# Longitudinal limit of the pair density and the scissor-corrected velocity

## 1. Premises and conventions

Units are SI, $e>0$ is the elementary charge and $m$ the electron mass. Band indices count every spin state separately, so no spin factor appears. Spin indices on kernels are suppressed.

**P1 (Hamiltonian).** Independent electrons obey an ordinary eigenvalue problem $H\psi=E\psi$, without overlap operator, where

$$H=\frac{p^2}{2m}+V_{\rm loc}(\mathbf r)+V_{\rm nl}.\tag{1}$$

$V_{\rm loc}$ is lattice periodic. $V_{\rm nl}$ is Hermitian. Its kernel $V_{\rm nl}(\mathbf r,\mathbf r')$ has finite range in $|\mathbf r-\mathbf r'|$ and is unchanged when both arguments move by the same lattice vector.

**P2 (Bloch states).** In a crystal of $N$ cells of volume $\Omega$, $\psi_{n\mathbf k}=N^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$. The periodic parts $u_{n\mathbf k}$ are orthonormal in one cell, and brackets between them are cell integrals. For a lattice-periodic operator $O$ define

$$O_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}\,O\,e^{i\mathbf k\cdot\mathbf r},$$

so that $H_{\mathbf k}u_{n\mathbf k}=E_{n\mathbf k}u_{n\mathbf k}$. The operator $H_{\mathbf k}$ has a discrete spectrum and is analytic in $\mathbf k$.

**P3 (Gap).** The lowest $N_v$ bands, labelled $v$, are full. All others, labelled $c$, are empty. Every conduction level lies above every valence level by at least a fixed positive energy, which may be small. Write $E_{cv}=E_{c\mathbf k}-E_{v\mathbf k}>0$.

**P4 (Response).** The response is linear and is that of independent electrons at zero temperature, with fixed ions and no lifetime broadening. The field acting on the electrons is taken to be the macroscopic field, without local-field terms.

Abbreviations: $O_{nn'}=\langle u_{n\mathbf k}|O_{\mathbf k}|u_{n'\mathbf k}\rangle$, $\nabla=\nabla_{\mathbf k}$, and $\int_{\mathbf k}=\int d^3k/(2\pi)^3$ over the Brillouin zone. Spectra are written as functions of the photon energy $E=\hbar\omega>0$.

## 2. The full velocity

Differentiate the two exponentials in $O_{\mathbf k}$. They bring down $-i\mathbf r$ on the left and $+i\mathbf r$ on the right:

$$\nabla O_{\mathbf k}=i\,e^{-i\mathbf k\cdot\mathbf r}\,[O,\mathbf r]\,e^{i\mathbf k\cdot\mathbf r}.\tag{2}$$

The velocity is defined by the Heisenberg equation for $\mathbf r$. With (2),

$$\mathbf v=\frac{i}{\hbar}[H,\mathbf r],\qquad \mathbf v_{\mathbf k}=\frac1\hbar\nabla H_{\mathbf k}.\tag{3}$$

Insert (1). The kinetic term gives $[p^2/2m,\mathbf r]=-i\hbar\mathbf p/m$, and $V_{\rm loc}$ commutes with $\mathbf r$. Hence

$$\mathbf v=\frac{\mathbf p}{m}+\frac{i}{\hbar}[V_{\rm nl},\mathbf r].\tag{4}$$

The commutator has the kernel $(\mathbf r'-\mathbf r)V_{\rm nl}(\mathbf r,\mathbf r')$. This kernel is lattice periodic although $\mathbf r$ is not, and it vanishes for a local potential. "Full velocity" means (4) with both terms.

**Plane-wave form.** Take a separable potential built from projector functions $\beta^a_i$ of finite range, centred on the atoms $a$ at positions $\boldsymbol\tau_a$ in each cell, with Hermitian coefficients $D^a_{ij}$. Use the basis $\Omega^{-1/2}e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G$ is a reciprocal lattice vector. Put $\mathbf K=\mathbf k+\mathbf G$, $\mathbf K'=\mathbf k+\mathbf G'$ and

$$\tilde\beta^a_i(\mathbf K)=\Omega^{-1/2}\int d^3r\,e^{-i\mathbf K\cdot\mathbf r}\beta^a_i(\mathbf r).$$

Moving a projector to $\boldsymbol\tau_a$ multiplies its transform by $e^{-i\mathbf K\cdot\boldsymbol\tau_a}$, so

$$\langle\mathbf G|V_{{\rm nl},\mathbf k}|\mathbf G'\rangle=\sum_{a,i,j}e^{-i(\mathbf G-\mathbf G')\cdot\boldsymbol\tau_a}\,\tilde\beta^a_i(\mathbf K)\,D^a_{ij}\,\tilde\beta^{a*}_j(\mathbf K').$$

The phase factor and the matrix of $V_{\rm loc}$ do not depend on $\mathbf k$. The kinetic matrix is $\hbar^2K^2\delta_{\mathbf G\mathbf G'}/2m$. Equation (3) then gives

$$\langle\mathbf G|\mathbf v_{\mathbf k}|\mathbf G'\rangle=\frac{\hbar\mathbf K}{m}\delta_{\mathbf G\mathbf G'}+\frac1\hbar\sum_{a,i,j}e^{-i(\mathbf G-\mathbf G')\cdot\boldsymbol\tau_a}D^a_{ij}\left[\nabla\tilde\beta^a_i(\mathbf K)\,\tilde\beta^{a*}_j(\mathbf K')+\tilde\beta^a_i(\mathbf K)\,\nabla\tilde\beta^{a*}_j(\mathbf K')\right].\tag{5}$$

## 3. The pair density at small q

A scalar potential of wave vector $\mathbf q$ couples states through $e^{i\mathbf q\cdot\mathbf r}$. In $\langle\psi_{c\mathbf k'}|e^{i\mathbf q\cdot\mathbf r}|\psi_{v\mathbf k}\rangle$ the sum over cells vanishes unless $\mathbf k'=\mathbf k+\mathbf q$ up to a reciprocal lattice vector. Label the final state by $\mathbf k+\mathbf q$, without folding it back into the zone. The exponentials then cancel, and the $N$ equal cell integrals cancel the factor $1/N$. What remains is the pair density

$$\rho_{cv}(\mathbf k,\mathbf q)=\langle\psi_{c,\mathbf k+\mathbf q}|e^{i\mathbf q\cdot\mathbf r}|\psi_{v\mathbf k}\rangle=\langle u_{c,\mathbf k+\mathbf q}|u_{v\mathbf k}\rangle.\tag{6}$$

It vanishes at $\mathbf q=0$ by orthogonality. Its linear term follows in three steps.

**Step 1: an identity at finite q.** Between the two states of (6), let the Hermitian $H_{\mathbf k+\mathbf q}$ act to the left and $H_{\mathbf k}$ to the right:

$$(E_{c,\mathbf k+\mathbf q}-E_{v\mathbf k})\,\rho_{cv}=\langle u_{c,\mathbf k+\mathbf q}|H_{\mathbf k+\mathbf q}-H_{\mathbf k}|u_{v\mathbf k}\rangle.\tag{7}$$

**Step 2: choice of states.** Fix a direction and write $\mathbf q=q\hat{\mathbf q}$. By P2, $H_{\mathbf k+q\hat{\mathbf q}}$ is a Hermitian family analytic in one real parameter. By Rellich's theorem its eigenvalues and eigenvectors can be chosen analytic in $q$, also through a degeneracy. With this choice

$$u_{c,\mathbf k+\mathbf q}=u_{c\mathbf k}+O(q),\qquad E_{c,\mathbf k+\mathbf q}=E_{c\mathbf k}+O(q).$$

This ties the phase at $\mathbf k+\mathbf q$ to the phase at $\mathbf k$. In a degenerate level it also selects a basis, which may depend on $\hat{\mathbf q}$. Sums of squared matrix elements over the whole level do not depend on that basis.

**Step 3: expansion.** By (3), $H_{\mathbf k+\mathbf q}-H_{\mathbf k}=\hbar\,\mathbf q\cdot\mathbf v_{\mathbf k}+O(q^2)$. The right side of (7) is therefore already of first order, and the $O(q)$ changes of the state and of the energy enter at second order. P3 allows division by $E_{cv}$:

$$\boxed{\langle u_{c,\mathbf k+\mathbf q}|u_{v\mathbf k}\rangle=\frac{\hbar\,\mathbf q\cdot\mathbf v_{cv}}{E_{c\mathbf k}-E_{v\mathbf k}}+O(q^2)}\tag{8}$$

The velocity in (8) is the full one, because (7) contains the whole $\mathbf k$ dependence of $H_{\mathbf k}$. Replacing it by $\mathbf p/m$ drops the term $i\,\mathbf q\cdot[V_{\rm nl},\mathbf r]_{cv}/E_{cv}$. That term is of first order in $q$, like the term kept, so taking $q$ smaller does not remove the error in $\rho_{cv}/q$.

## 4. The interband position matrix element

Let $Q$ project on the valence bands and $P=1-Q$ on the conduction bands:

$$Q_{\mathbf k}=\sum_v|u_{v\mathbf k}\rangle\langle u_{v\mathbf k}|=\frac1{2\pi i}\oint dz\,(z-H_{\mathbf k})^{-1},\qquad P_{\mathbf k}=1-Q_{\mathbf k}.$$

The contour encloses the valence levels and crosses the real axis outside the spectrum, which P3 makes possible. Both projectors are thus analytic in $\mathbf k$, even where bands cross within one of the two groups.

**Diagonal blocks of the gradient.** Differentiating $P_{\mathbf k}^2=P_{\mathbf k}$ gives

$$\nabla P_{\mathbf k}=P_{\mathbf k}(\nabla P_{\mathbf k})+(\nabla P_{\mathbf k})P_{\mathbf k}.$$

Between two conduction states the right side is twice the left side. Between two valence states it is zero. Hence

$$(\nabla P)_{cc'}=0,\qquad(\nabla P)_{vv'}=0.\tag{9}$$

**Off-diagonal block.** Differentiating $[H_{\mathbf k},P_{\mathbf k}]=0$ gives

$$\hbar[\mathbf v_{\mathbf k},P_{\mathbf k}]+[H_{\mathbf k},\nabla P_{\mathbf k}]=0.$$

Take the $cv$ element. The first commutator gives $-\hbar\mathbf v_{cv}$, since $P_{\mathbf k}$ annihilates $u_{v\mathbf k}$ and leaves $u_{c\mathbf k}$ unchanged. The second gives $E_{cv}(\nabla P)_{cv}$. Hence

$$(\nabla P)_{cv}=\frac{\hbar\mathbf v_{cv}}{E_{cv}}.\tag{10}$$

**Position.** Since $PQ=0$, the interband part of the position operator is $P\mathbf rQ=P[P,\mathbf r]Q$. The commutator is lattice periodic, so this part has well-defined elements at each $\mathbf k$. Equations (2) and (10) give

$$\mathbf r_{cv}=-i(\nabla P)_{cv}=\frac{\hbar\,\mathbf v_{cv}}{iE_{cv}}.\tag{11}$$

The first form contains the states and the projector, and no energy. Where $u_{v\mathbf k}$ is differentiable, differentiating $P_{\mathbf k}u_{v\mathbf k}=0$ turns it into $\mathbf r_{cv}=i\langle u_{c\mathbf k}|\nabla u_{v\mathbf k}\rangle$. With (11), the limit (8) reads

$$\rho_{cv}=i\,\mathbf q\cdot\mathbf r_{cv}+O(q^2).\tag{12}$$

## 5. The absorption spectrum

Apply the potential energy $\delta V=We^{i(\mathbf q\cdot\mathbf r-\omega t)}+\text{c.c.}$ The first term drives absorption. The second would take an electron to an empty state of lower energy, and by P3 there is none. Fermi's golden rule gives the transition rate per volume

$$w=\frac{2\pi}{\hbar}|W|^2\sum_{c,v}\int_{\mathbf k}|\rho_{cv}|^2\,\delta(E_{c,\mathbf k+\mathbf q}-E_{v\mathbf k}-E).$$

The absorbed power per volume is $\hbar\omega w$.

The same power can be written with the longitudinal dielectric function $\varepsilon=\varepsilon_1+i\varepsilon_2$ for the direction $\hat{\mathbf q}$. The force on the charge $-e$ is minus the spatial gradient of $\delta V$. The electric field is therefore longitudinal, $\boldsymbol{\mathcal E}e^{i(\mathbf q\cdot\mathbf r-\omega t)}+\text{c.c.}$, with $\boldsymbol{\mathcal E}=i\mathbf qW/e$. By P4 it induces a polarization whose component along $\hat{\mathbf q}$ has the amplitude $\varepsilon_0(\varepsilon-1)\,\hat{\mathbf q}\cdot\boldsymbol{\mathcal E}$. The time average of the field times the polarization current is

$$2\varepsilon_0\,\omega\,\varepsilon_2\,|\boldsymbol{\mathcal E}|^2=\frac{2\varepsilon_0\,\omega\,\varepsilon_2\,q^2|W|^2}{e^2}.$$

Equating the two powers,

$$\varepsilon_2(\mathbf q,E)=\frac{\pi e^2}{\varepsilon_0q^2}\sum_{c,v}\int_{\mathbf k}|\rho_{cv}|^2\,\delta(E_{c,\mathbf k+\mathbf q}-E_{v\mathbf k}-E).$$

By (12), $|\rho_{cv}|^2$ cancels the factor $1/q^2$. Let $q\to0$ at fixed $\hat{\mathbf q}$, reading the delta function against a smooth test function of $E$:

$$\varepsilon_2(E)=\frac{\pi e^2}{\varepsilon_0}\sum_{c,v}\int_{\mathbf k}|\hat{\mathbf q}\cdot\mathbf r_{cv}|^2\,\delta(E_{cv}-E),\qquad|\hat{\mathbf q}\cdot\mathbf r_{cv}|^2=\frac{\hbar^2|\hat{\mathbf q}\cdot\mathbf v_{cv}|^2}{E_{cv}^2}.\tag{13}$$

## 6. The scissor shift

**P5 (Scissor operator).** The corrected Hamiltonian is

$$H^S=H+\Delta P,\qquad H^S_{\mathbf k}=H_{\mathbf k}+\Delta P_{\mathbf k},\tag{14}$$

with one constant $\Delta\ge0$ for all conduction bands and all $\mathbf k$.

**States and energies.** Each $u_{n\mathbf k}$ is an eigenvector of $P_{\mathbf k}$, with eigenvalue 1 or 0. It is therefore an eigenvector of $H^S_{\mathbf k}$ too, with

$$E^S_{c\mathbf k}=E_{c\mathbf k}+\Delta,\qquad E^S_{v\mathbf k}=E_{v\mathbf k}.$$

The operator $H^S_{\mathbf k}$ is Hermitian, analytic and gapped. Sections 3 to 5 rest on P2–P4 and the definition (3), not on the special form (1), so they apply to $H^S$.

**Pair density and position.** The states and the projector are unchanged. By (6) and the first form of (11),

$$\rho^S_{cv}(\mathbf k,\mathbf q)=\rho_{cv}(\mathbf k,\mathbf q)\ \text{ at every }\mathbf q,\qquad\mathbf r^S_{cv}=\mathbf r_{cv}.\tag{15}$$

**Velocity.** The term $\Delta P$ is a non-local potential and adds a commutator to the velocity, as $V_{\rm nl}$ does in (4):

$$\mathbf v^S=\mathbf v+\frac{i\Delta}{\hbar}[P,\mathbf r],\qquad\mathbf v^S_{\mathbf k}=\mathbf v_{\mathbf k}+\frac{\Delta}{\hbar}\nabla P_{\mathbf k}.$$

By (9) the added term has no elements within either group: $\mathbf v^S_{cc'}=\mathbf v_{cc'}$ and $\mathbf v^S_{vv'}=\mathbf v_{vv'}$. In particular the group velocities keep their values. By (10) its element across the gap is $\Delta\,\mathbf v_{cv}/E_{cv}$, so

$$\boxed{\mathbf v^S_{cv}=\mathbf v_{cv}\,\frac{E_{cv}+\Delta}{E_{cv}}}\tag{16}$$

Here $\mathbf v_{cv}$ is the full velocity of the unshifted Hamiltonian, including the commutator with $V_{\rm nl}$. In (8) written for $H^S$, the factor in (16) cancels the change of the denominator:

$$\frac{\hbar\,\mathbf q\cdot\mathbf v^S_{cv}}{E_{cv}+\Delta}=\frac{\hbar\,\mathbf q\cdot\mathbf v_{cv}}{E_{cv}}.$$

This agrees with (15), which was obtained without the velocity.

**Spectrum.** Write (13) for $H^S$. The weights are unchanged by (15), and the delta function becomes $\delta(E_{cv}+\Delta-E)=\delta\big(E_{cv}-(E-\Delta)\big)$. Hence

$$\boxed{\varepsilon_2^S(E)=\varepsilon_2(E-\Delta)\quad\text{for }E>\Delta}\tag{17}$$

and $\varepsilon_2^S(E)=0$ for $0<E\le\Delta$. Under P1–P5 the spectrum moves rigidly by $\Delta$, with its shape and height unchanged.

**Shifted energies with the unshifted velocity.** Suppose $E_{cv}+\Delta$ is inserted in both the delta function and the denominator of (13), while $\mathbf v_{cv}$ is left as it was. Each weight is then multiplied by $E_{cv}^2/(E_{cv}+\Delta)^2$. The delta function sets $E_{cv}=E-\Delta$, so the factor comes out of the integral:

$$\tilde\varepsilon_2(E)=\left(1-\frac{\Delta}{E}\right)^2\varepsilon_2^S(E).\tag{18}$$

Omitting the scissor commutator thus lowers the spectrum, and the factor is smallest at the absorption edge.

## 7. Moments of the shifted spectrum

**Static limit.** For a causal response with $\varepsilon\to1$ at high frequency, the Kramers–Kronig relation gives

$$\chi\equiv\varepsilon_1(0)-1=\frac2\pi\int_0^\infty\frac{\varepsilon_2(E)}{E}\,dE=\frac{2e^2}{\varepsilon_0}\sum_{c,v}\int_{\mathbf k}\frac{|\hat{\mathbf q}\cdot\mathbf r_{cv}|^2}{E_{cv}}.$$

Insert (17) and shift the integration variable:

$$\chi^S=\frac2\pi\int_0^\infty\frac{\varepsilon_2(E)}{E+\Delta}\,dE=\frac{2e^2}{\varepsilon_0}\sum_{c,v}\int_{\mathbf k}\frac{|\hat{\mathbf q}\cdot\mathbf r_{cv}|^2}{E_{cv}+\Delta}.\tag{19}$$

Each transition contributes less, by the factor $E_{cv}/(E_{cv}+\Delta)$.

**First moment.** Let $\partial=\hat{\mathbf q}\cdot\nabla$ and $T=\sum_vE_{v\mathbf k}={\rm Tr}(Q_{\mathbf k}H_{\mathbf k})$. By (9), $\partial Q_{\mathbf k}=-\partial P_{\mathbf k}$ has no diagonal elements, so $\partial T={\rm Tr}(Q_{\mathbf k}\,\partial H_{\mathbf k})$. Differentiate again and use (10) and (11):

$$\partial^2T={\rm Tr}(Q_{\mathbf k}\,\partial^2H_{\mathbf k})-2\sum_{c,v}E_{cv}|\hat{\mathbf q}\cdot\mathbf r_{cv}|^2.$$

$T$ is smooth and periodic in $\mathbf k$, so the zone integral of $\partial^2T$ vanishes. With (13),

$$\int_0^\infty E\,\varepsilon_2(E)\,dE=\frac{\pi e^2}{2\varepsilon_0}\int_{\mathbf k}{\rm Tr}(Q_{\mathbf k}\,\partial^2H_{\mathbf k}).\tag{20}$$

For a local potential $\partial^2H_{\mathbf k}=\hbar^2/m$. The right side is then $\tfrac\pi2(\hbar\omega_p)^2$ with $\omega_p^2=N_ve^2/(\Omega\varepsilon_0m)$, which is the $f$-sum rule.

The scissor operator adds $\Delta\,{\rm Tr}(Q_{\mathbf k}\,\partial^2P_{\mathbf k})$ to the trace. Differentiate $P_{\mathbf k}^2=P_{\mathbf k}$ twice and take the trace over the valence states:

$${\rm Tr}(Q_{\mathbf k}\,\partial^2P_{\mathbf k})=2\,{\rm Tr}(Q_{\mathbf k}\,\partial P_{\mathbf k}\,\partial P_{\mathbf k})=2\sum_{c,v}|\hat{\mathbf q}\cdot\mathbf r_{cv}|^2.$$

The first moment therefore grows by $\Delta\int_0^\infty\varepsilon_2\,dE$. The rigid shift (17) gives the same increase directly.

## 8. Illustration: germanium with a near-zero LDA gap

### Model and parameters

Model the direct edge by one doubly degenerate conduction band and one doubly degenerate valence band:

$$H_{\mathbf k}=\begin{pmatrix}E_0/2&\hbar v_0\,\boldsymbol\sigma\cdot\mathbf k\\ \hbar v_0\,\boldsymbol\sigma\cdot\mathbf k&-E_0/2\end{pmatrix},\tag{21}$$

where $\boldsymbol\sigma$ are the Pauli matrices and each entry is a $2\times2$ block. The parameters are:

- an assumed unshifted gap $E_0$ = 0.05 eV, standing for a near-zero but positive gap in the local-density approximation (LDA);
- an assumed full interband velocity $v_0$ = 1.0 × 10⁶ m/s;
- an assumed radius $k_{\max}$ = 1.5 nm⁻¹ of the sphere that replaces the Brillouin zone;
- the direct gap of Ge at room temperature, $E_g$ = 0.8 eV (compiled value, Waroquiers 2013).

Transitions at $q\to0$ are vertical, so the shift is fitted to the direct gap: $\Delta=E_g-E_0$ = 0.75 eV. The results below rest on the assumed parameters and belong to this four-state model, not to the material.

### Bands and matrix elements

Since $(\boldsymbol\sigma\cdot\mathbf k)^2=k^2$, the square of (21) is $E_k^2/4$ times the unit matrix, with

$$E_k=\sqrt{E_0^2+4\hbar^2v_0^2k^2}.$$

The trace of (21) is zero. The levels are therefore $\pm E_k/2$, each twofold, and

$$E_{cv}=E_k,\qquad P_{\mathbf k}=\frac12+\frac{H_{\mathbf k}}{E_k},\qquad Q_{\mathbf k}=\frac12-\frac{H_{\mathbf k}}{E_k}.$$

Take $\hat{\mathbf q}$ along $x$. By (3), $v_x$ has the off-diagonal blocks $v_0\sigma_x$, so $v_x^2=v_0^2$ and $H_{\mathbf k}v_x+v_xH_{\mathbf k}=2\hbar v_0^2k_x$. These give ${\rm Tr}(H_{\mathbf k}v_xH_{\mathbf k}v_x)=8\hbar^2v_0^4k_x^2-v_0^2E_k^2$, and

$$\sum_{c,v}|v^x_{cv}|^2={\rm Tr}(P_{\mathbf k}v_xQ_{\mathbf k}v_x)=2v_0^2\left(1-\frac{4\hbar^2v_0^2k_x^2}{E_k^2}\right).\tag{22}$$

At $\mathbf k=0$, in the basis of $\sigma_x$ eigenstates, each conduction state couples to one valence state with $|v^x_{cv}|=v_0$.

For comparison, open the same gap with the projector frozen at $\mathbf k=0$:

$$H^F_{\mathbf k}=H_{\mathbf k}+\Delta P_{\mathbf 0}.$$

This is (21) with $E_0$ replaced by $E_g$, plus the constant $\Delta/2$. The added term does not depend on $\mathbf k$. It leaves the velocity operator unchanged, but it changes the eigenvectors at $\mathbf k\ne0$. Equations (11) and (16) give at $\mathbf k=0$:

| Hamiltonian | Gap (eV) | $\lvert v^x_{cv}\rvert$ (m/s) | $\lvert r^x_{cv}\rvert$ (nm) |
|---|---|---|---|
| unshifted, $H$ | 0.05 | 1.0 × 10⁶ | 13.2 |
| scissor, $H^S$ | 0.8 | 1.6 × 10⁷ | 13.2 |
| frozen projector, $H^F$ | 0.8 | 1.0 × 10⁶ | 0.823 |

The scissor shift multiplies the edge velocity by $E_g/E_0$ = 16 and keeps the position element $\hbar v_0/E_0$ of the small-gap states. The last row shows that the factor (16) follows from keeping the states fixed, and not from the size of the new gap.

### Range of the linear limit

At $\mathbf k=0$ the pair density can be summed at finite $q$. With ${\rm Tr}(H_{\mathbf q}H_{\mathbf 0})=E_0^2$,

$$\sum_{c,v}|\rho_{cv}|^2={\rm Tr}(P_{\mathbf q}Q_{\mathbf 0})=1-\frac{E_0}{E_q}=\frac{q^2}{2q_0^2}\left(1-\frac{3q^2}{4q_0^2}+\dots\right),\qquad q_0=\frac{E_0}{2\hbar v_0}.$$

The leading term equals $2(\hbar qv_0/E_0)^2$, as (8) and (22) require. It describes the sum for $q\ll q_0$, where $q_0$ = 0.0380 nm⁻¹. At $q=q_0$ the full sum is 0.586 times the leading term. By (15) the scissor shift does not widen this range, whereas for $H^F$ the scale is 0.608 nm⁻¹.

### Spectrum

Define $s=2\hbar v_0k/E_k$, which on the energy shell is $s=\sqrt{1-E_0^2/E^2}$. The angular average of $k_x^2$ is $k^2/3$, so (22) averages to $2v_0^2(1-s^2/3)$. From $k\,dk=E_k\,dE_k/(4\hbar^2v_0^2)$,

$$\int_{\mathbf k}\delta(E_k-E)=\frac{sE^2}{16\pi^2\hbar^3v_0^3}.$$

Insert both in (13):

$$\varepsilon_2(E)=A\,\frac{s(3-s^2)}{2},\qquad A=\frac{e^2}{12\pi\varepsilon_0\hbar v_0}.\tag{23}$$

This holds for $E_0\le E\le E_{\max}$, where $E_{\max}$ is $E_k$ at $k_{\max}$, and $\varepsilon_2$ is zero outside that interval. Here $A$ = 0.729 and $E_{\max}$ = 1.98 eV.

In the table, $\varepsilon_2^S$ follows from (17), $\tilde\varepsilon_2$ from (18), and $\varepsilon_2^F$ from (23) with $E_g$ in place of $E_0$.

| $E$ (eV) | $E-\Delta$ (eV) | $\varepsilon_2^S(E)=\varepsilon_2(E-\Delta)$ | $\tilde\varepsilon_2(E)$ | $\varepsilon_2^F(E)$ |
|---|---|---|---|---|
| 0.85 | 0.10 | 0.710 | 0.00983 | 0.356 |
| 1.00 | 0.25 | 0.729 | 0.0455 | 0.578 |
| 1.50 | 0.75 | 0.729 | 0.182 | 0.705 |

The scissor spectrum rises on the energy scale $E_0$ of the unshifted edge, and that of $H^F$ on the scale $E_g$. At all three energies $\tilde\varepsilon_2<\varepsilon_2^F<\varepsilon_2^S$. At the edge itself, omitting the scissor commutator multiplies the spectrum by $(E_0/E_g)^2$ = 0.0039.

Compared with the scissor spectrum $\varepsilon_2^S$, the frozen-projector spectrum $\varepsilon_2^F$ and the spectrum $\tilde\varepsilon_2$ with the unshifted velocity both rise slowly, although all three start at the same gap $E_g$ = 0.8 eV. The figure shows them against the photon energy for $E_0$ = 0.05 eV and $v_0$ = 1.0 × 10⁶ m/s. The scissor spectrum comes close to $A$ = 0.729 just above the edge and $\varepsilon_2^F$ approaches that value gradually, while the factor in (18) keeps $\tilde\varepsilon_2$ below $A/2$ over the whole range shown.

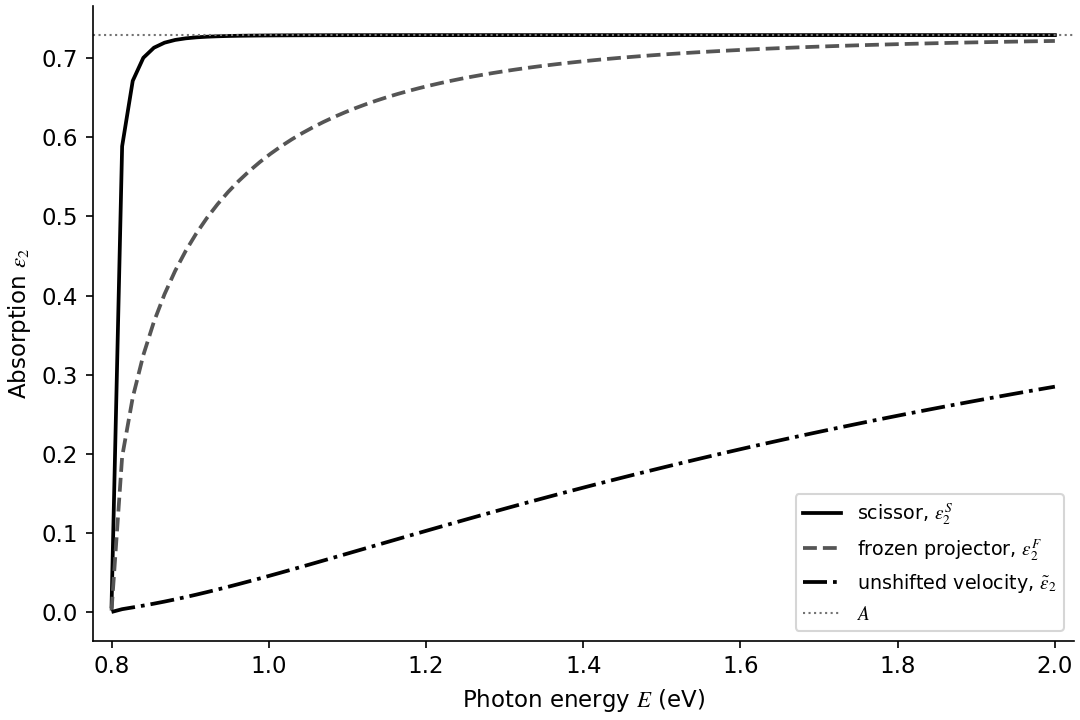

### Static response

With $dE/E=s\,ds/(1-s^2)$, the Kramers–Kronig integral of (23) is

$$\chi=\frac{2A}{\pi}\int_0^{s_m}\frac{s^2(3-s^2)}{2(1-s^2)}\,ds=\frac{2A}{\pi}\left(\operatorname{artanh}s_m-s_m+\frac{s_m^3}{6}\right),\qquad s_m=\frac{2\hbar v_0k_{\max}}{E_{\max}}.$$

The unshifted model gives $\chi$ = 1.64. Numerical integration of (19) gives $\chi^S$ = 0.564. The closed form with $E_g$ in place of $E_0$, on the same sphere, gives $\chi^F$ = 0.391.

Finally let $E_0\to0^+$ at fixed $\Delta$, $v_0$ and $k_{\max}$. At $\mathbf k=0$ both $r^x_{cv}$ and $v^{S,x}_{cv}$ diverge as $1/E_0$, and $\chi$ diverges logarithmically because $s_m\to1$. The function $s(3-s^2)/2$ rises from 0 to 1 on $0\le s\le1$, so $\varepsilon_2^S$ stays bounded by $A$ and its edge tends to a step of height $A$ at $E=\Delta$. By dominated convergence in (19),

$$\chi^S\to\frac{2A}{\pi}\ln\left(1+\frac{2\hbar v_0k_{\max}}{\Delta}\right),$$

which is finite and equals 0.599 for the parameters above.